\section*{Which way does a coated pillar lean, and how far?}

A capacitor pillar stands clamped at its base, with its tip free. An oxide film under stress covers its side, slightly thicker on one flank than on the opposite one. You will first find how far the tip moves, then change one condition at a time and predict the new answer before calculating it. At each \textbf{Predict}, stop and commit yourself to a sign and, if you can, to a factor.

\subsection*{The reference case}

The pillar is a solid round cylinder of radius $r$ and length $L$, made of an isotropic elastic material with Young's modulus $E$. The height $z$ runs from the base, $z=0$, to the tip, $z=L$. The angle $\phi$ runs around the pillar, and $x=r\cos\phi$ on its surface. The film thickness is
\begin{equation}
t(\phi)=t_0+t_1\cos\phi ,\qquad t_0>t_1>0 ,
\end{equation}
so the thick flank faces $+x$. The film carries an axial stress $\sigma$, positive in tension, and at first no stress around the circumference.

The premises are these:
\begin{itemize}
\item The film is thin, $t\ll r$, and its forces act at radius $r$.
\item The film's own stiffness is neglected: $\sigma$ keeps its value while the pillar deforms.
\item Strains and slopes are small.
\item Each film edge hands its force to the pillar at the edge itself.
\end{itemize}

The model has $\sigma=$ 0.4 GPa, $t_0=$ 0.5 nm, $t_1=$ 0.1 nm, $r=$ 10 nm and $L=$ 500 nm. The modulus of the model metal is assumed to be $E=$ 400 GPa.

\textbf{Predict.} The film is in tension. Does the tip move toward the thick flank or away from it?

A film in tension pulls its two ends together, and so compresses the pillar beneath it. The thick flank carries more film force and is shortened more. A column whose $+x$ side is shorter curves toward $+x$. The tip therefore moves toward the thick flank.

Now for the size. A strip of film of width $r\,d\phi$ carries the force $\sigma t\,r\,d\phi$ at the lever arm $r\cos\phi$. The bending moment of the film forces about the diameter $x=0$ of the cross-section is
\begin{equation}
M=\int_0^{2\pi}\sigma\,(t_0+t_1\cos\phi)\,r^2\cos\phi\,d\phi=\pi\sigma t_1r^2 .
\end{equation}
The term with $t_0$ integrates to zero.

Let the axial strain in the pillar be $\varepsilon_0-\kappa x$, where positive curvature $\kappa$ means bending toward $+x$. No outside load acts, so the forces and moments of film and pillar together vanish on every coated cross-section:
\begin{equation}
2\pi r\sigma t_0+\pi r^2E\varepsilon_0=0,\qquad
\pi\sigma t_1r^2-EI\kappa=0,\qquad I=\frac{\pi r^4}{4}.
\end{equation}
These give
\begin{equation}
\varepsilon_0=-\frac{2\sigma t_0}{Er},\qquad
\kappa=\frac{4\sigma t_1}{Er^2}.
\end{equation}

For small slopes, the sideways displacement $w$ obeys $w''=\kappa$, with $w=w'=0$ at the base. Integrating twice gives the tip deflection
\begin{equation}
\delta=\int_0^L\kappa(z)\,(L-z)\,dz .
\end{equation}
This form has a direct reading: a bend at height $z$ tilts everything above it, and the tip lies a distance $L-z$ above the bend. For constant curvature,
\begin{equation}
\delta=\frac{\kappa L^2}{2}=\frac{2\sigma t_1L^2}{Er^2}.
\end{equation}

In the model the curvature is 40 cm$^{-1}$, the slope at the tip is $\kappa L=$ 0.00200, and the deflection is $\delta=$ 0.500 nm. Keep this last value at hand. Every change below starts again from the reference case.

\subsection*{Change 1: a different film stress}

The stress becomes −0.2 GPa, with all else unchanged.

\textbf{Predict.} What happens to the direction of the lean, and to its size?

\emph{Reasoning.} The negative sign means compression. The film now pushes its ends apart and stretches the pillar beneath it, most strongly under the thick flank. That flank becomes the longer one, and the pillar leans away from it. Since the film force is proportional to the stress, half the magnitude gives half the deflection.

\emph{Calculation.} The formula for $\delta$ is linear in $\sigma$ and gives −0.250 nm. The minus sign marks motion toward $-x$, the thin flank.

\subsection*{Change 2: a thicker film with the same unevenness}

The even part $t_0$ grows from 0.5 nm to 1 nm, while $t_1$ stays at 0.1 nm.

\textbf{Predict.} The total film force doubles. Does the deflection double as well?

\emph{Reasoning.} The added film is the same all round. For each added strip at $+x$ there is an equal one at $-x$, and their moments cancel. The extra force compresses the pillar along its axis without favouring a side.

\emph{Calculation.} Under the stated premises $t_0$ is absent from $\kappa$, so $\delta$ stays at 0.500 nm. What changes is the axial shortening,
\begin{equation}
|\varepsilon_0|L=\frac{2\sigma t_0L}{Er},
\end{equation}
which rises from 0.0500 nm to 0.100 nm.

If you predicted a doubled deflection, look again at the moment integral. The total force measures how much film there is. The moment measures how unequally it is distributed.

\subsection*{Change 3: a slimmer pillar}

The radius falls from 10 nm to 8 nm. The film stress, both thickness parameters and the pillar length stay as they were.

\textbf{Predict.} The bending stiffness $EI$ varies as $r^4$. Does the deflection therefore grow as $1/r^4$?

\emph{Reasoning.} The slimmer pillar is easier to bend, so the deflection grows. But the load also depends on the radius. A smaller circumference carries less film, which gives one factor $r$, and the film sits closer to the axis, which gives another. The moment thus falls as $r^2$ while the stiffness falls as $r^4$. Their quotient grows as $1/r^2$.

\emph{Calculation.}
\begin{equation}
\frac{\delta_{\mathrm{new}}}{\delta}=\left(\frac{r}{r_{\mathrm{new}}}\right)^2 .
\end{equation}
The ratio is 1.56, and the new deflection is 0.781 nm. A fixed bending moment would have given the ratio 2.44 instead. The difference between the two ratios comes from the film moment, which shrinks together with the pillar.

\subsection*{Change 4: film on half the height}

The film is removed from one half of the pillar's height. The remaining half keeps its stress and its thickness profile.

\textbf{Predict.} Does it matter whether the lower or the upper half keeps its film? If so, which choice leaves the larger deflection?

\emph{Reasoning.} The coated half bends and the bare half stays straight. If the lower half is coated, its bend tilts the whole straight upper half, which carries the tip further sideways. If the upper half is coated, the lower half stands upright and the bend has a short length over which to act. The lower film therefore matters more.

\emph{Calculation.} Put $\kappa$ into the deflection integral over the coated part alone:
\begin{align}
\delta_{\mathrm{lower}}&=\kappa\int_0^{L/2}(L-z)\,dz=\frac{3}{8}\kappa L^2=\frac{3}{4}\,\delta ,\\
\delta_{\mathrm{upper}}&=\kappa\int_{L/2}^{L}(L-z)\,dz=\frac{1}{8}\kappa L^2=\frac{1}{4}\,\delta .
\end{align}
The model gives 0.375 nm with the lower half coated and 0.125 nm with the upper half coated. The two values add up to the reference deflection, because the response is linear and the two coated parts together make the full film.

Above mid-height, the pillar coated on its lower half continues as a tilted straight line, whereas the one coated on its upper half only begins to bend there. The curves show the sideways displacement $w$ against the relative height $z/L$ for these two pillars and for the fully coated one, with $\sigma=$ 0.4 GPa, $t_1=$ 0.1 nm, $r=$ 10 nm, $L=$ 500 nm and $E=$ 400 GPa.

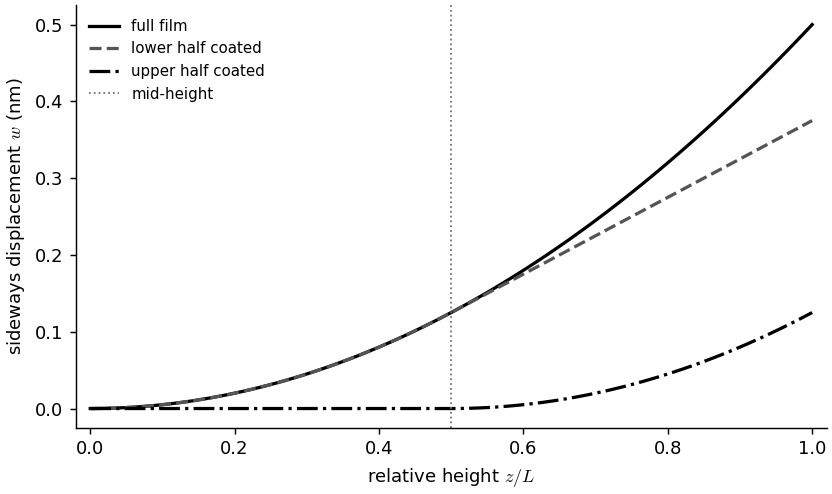

\subsection*{Change 5: tension around the circumference too}

The full film now also carries a circumferential stress $\sigma_h$, equal to the axial one: $\sigma_h=\sigma$. The pillar's Poisson ratio now enters, and is assumed to be $\nu=$ 0.3.

\textbf{Predict.} There is more stress in the film. Does the pillar lean more?

\emph{Reasoning.} Circumferential tension squeezes the pillar from the side, like a tight band. The squeeze is stronger near the thick flank. With positive $\nu$, material squeezed sideways lengthens along the axis. So the thick flank, which the axial stress shortens, is partly lengthened again. The lean becomes smaller.

\emph{Calculation.} The film's circumferential force per unit height is $\sigma_h t(\phi)$, directed along the tangent $\mathbf e_\phi=(-\sin\phi,\cos\phi)$. As it varies around the circle, it exerts on the pillar the force per area
\begin{equation}
\mathbf T=\frac1r\frac{d}{d\phi}\left[\sigma_h t(\phi)\,\mathbf e_\phi\right].
\end{equation}
The even part produces a uniform lateral pressure $\sigma_h t_0/r$. Its axial strain is the same at every point, so it does not bend the pillar. For the uneven part, try the stresses
\begin{equation}
\sigma_{xx}=-\frac{\sigma_ht_1x}{r^2},\qquad
\sigma_{yy}=-\frac{3\sigma_ht_1x}{r^2},\qquad
\sigma_{xy}=\frac{\sigma_ht_1y}{r^2}.
\end{equation}
They satisfy the equilibrium equations inside the pillar and reproduce $\mathbf T$ on its surface. Together with the axial stress they give strains that are linear in $x$ and $y$, so the strains fit together without gaps. The trial is therefore a solution.

The axial stress that balances the film moment is still $-4\sigma t_1x/r^2$. Hooke's law gives the part of the axial strain that varies across the section:
\begin{equation}
-\kappa x=\frac{1}{E}\left[-\frac{4\sigma t_1x}{r^2}-\nu(\sigma_{xx}+\sigma_{yy})\right].
\end{equation}
Since $\sigma_{xx}+\sigma_{yy}=-4\sigma_ht_1x/r^2$,
\begin{equation}
\kappa=\frac{4t_1(\sigma-\nu\sigma_h)}{Er^2}.
\end{equation}
For $\sigma_h=\sigma$ the deflection is multiplied by $1-\nu$. It falls from 0.500 nm to 0.350 nm.

\textbf{Predict once more.} Can circumferential tension straighten the pillar completely?

It can within this model: $\kappa$ vanishes at $\sigma_h=\sigma/\nu$, which is 1.33 GPa here. A still larger $\sigma_h$ makes the pillar lean toward its thin flank, although the whole film is in tension.

\subsection*{Check your predictions}

\begin{center}
\begin{tabular}{lll}
Change from the reference case & Factor on $\delta$ & $\delta$ (nm)\\
\hline
None & 1 & 0.500\\
Stress −0.2 GPa & $-1/2$ & −0.250\\
Even part $t_0$ doubled & 1 & 0.500\\
Radius 8 nm & 1.56 & 0.781\\
Film on lower half & $3/4$ & 0.375\\
Film on upper half & $1/4$ & 0.125\\
Equal circumferential stress & $1-\nu$ & 0.350
\end{tabular}
\end{center}

For any row you missed, ask three questions in order. How does the change alter the difference in axial strain between the flanks? How does the pillar's width turn that difference into curvature? How much height lies above the bend? The first two answers fix $\kappa$, and the third turns $\kappa$ into $\delta$.